# Which trap level loses most?

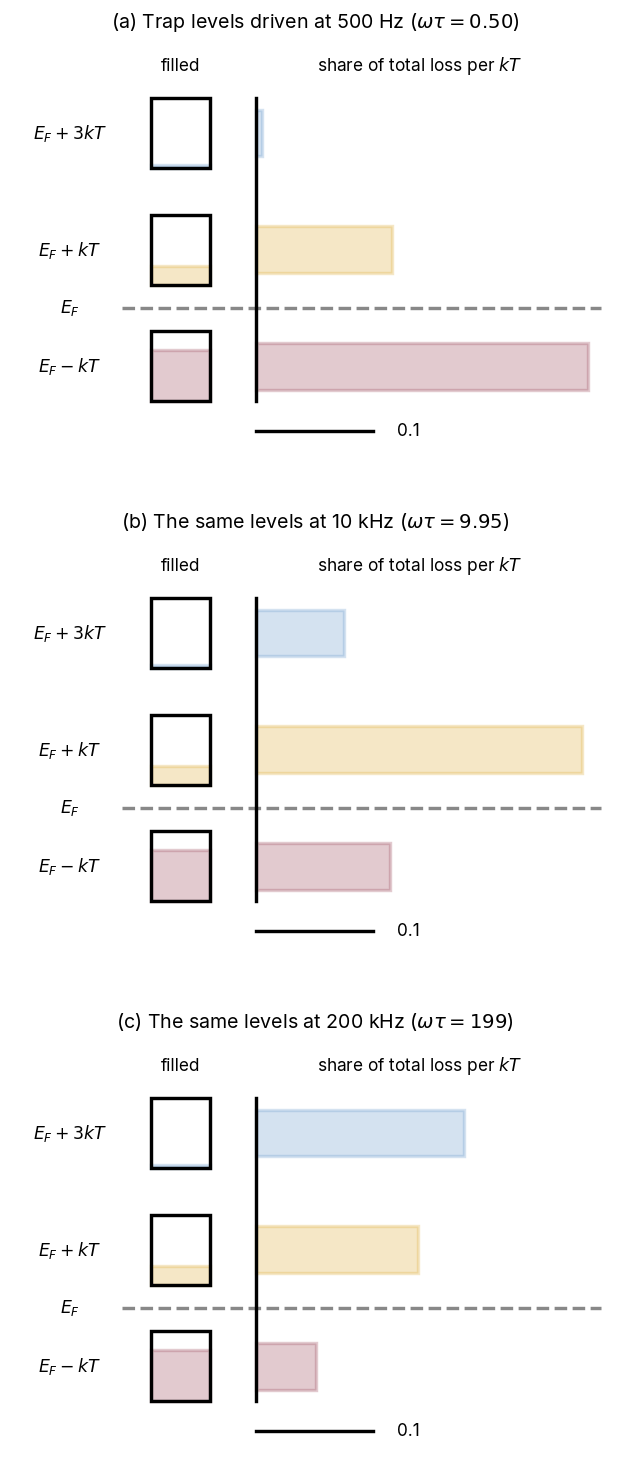

Fresh from the small-signal rate model: electron traps at the oxide interface of an n-type MOS capacitor in depletion. An ac voltage fills and empties them, and their lag dissipates energy. I assumed traps spread evenly in energy, one capture coefficient, and exchange with the conduction band only. Each bar is a share of its own panel's total loss, so I compare lengths within a panel.

Each of the three levels wins one panel. The odd one is (c): the longest bar belongs to the box with almost nothing in it.

## Is it speed?

A level with filled fraction $f$ can respond to a slow drive in proportion to $f(1-f)$. That favours the yellow level over the blue one, 0.197 to 0.0452. But higher levels also emit their electrons faster. The model gives a relaxation time $\tau f$, where $\tau = 158$ µs is the capture time of an empty trap. With $y=\omega\tau f$, the loss goes as

$$f(1-f)\,\frac{y}{1+y^2},$$

which for a given level is largest relative to its slow response at $y=1$.

Quick sum for (c), at $\omega\tau=199$:

- blue: $f=0.0474$, $y=9.4$, loss $0.0452\times0.105=0.0047$
- yellow: $f=0.269$, $y=53.5$, loss $0.197\times0.0187=0.0037$

Predicted ratio: 1.3. Measuring both bars against the 0.1 scale gives the same ratio. Both levels are too slow for this drive, but blue is less hopelessly late, and that more than repays its small response.

## Where each level wins

The levels at $E_F\pm kT$ make a clean pair: the filled part of one box equals the empty part of the other, so $f(1-f)$ is identical. Only speed separates them. Since $y/(1+y^2)$ is unchanged when $y$ becomes $1/y$, they tie when their two $y$ values multiply to 1:

$$\omega\tau=\frac{1}{\sqrt{0.731\times0.269}}=2.26,$$

or about 2.3 kHz. There the winner of (a) hands over to the winner of (b). Setting the yellow and blue losses equal puts the second handover near 38 kHz.

So, among these three levels, the choice of frequency decides which energy weighs most in the measured loss: one level below 2.3 kHz, another up to 38 kHz, the third beyond.

The formula has one more thing to say about (c). When $y\gg1$, the factor $y/(1+y^2)$ becomes $1/y$, the $f$ cancels, and the loss is simply $(1-f)/\omega\tau$. The bars should then rank by the *white* part of each box, and in proportion to it. I checked all three against the drawing, and they do, to within what I can read. At high frequency, the loss counts vacancies.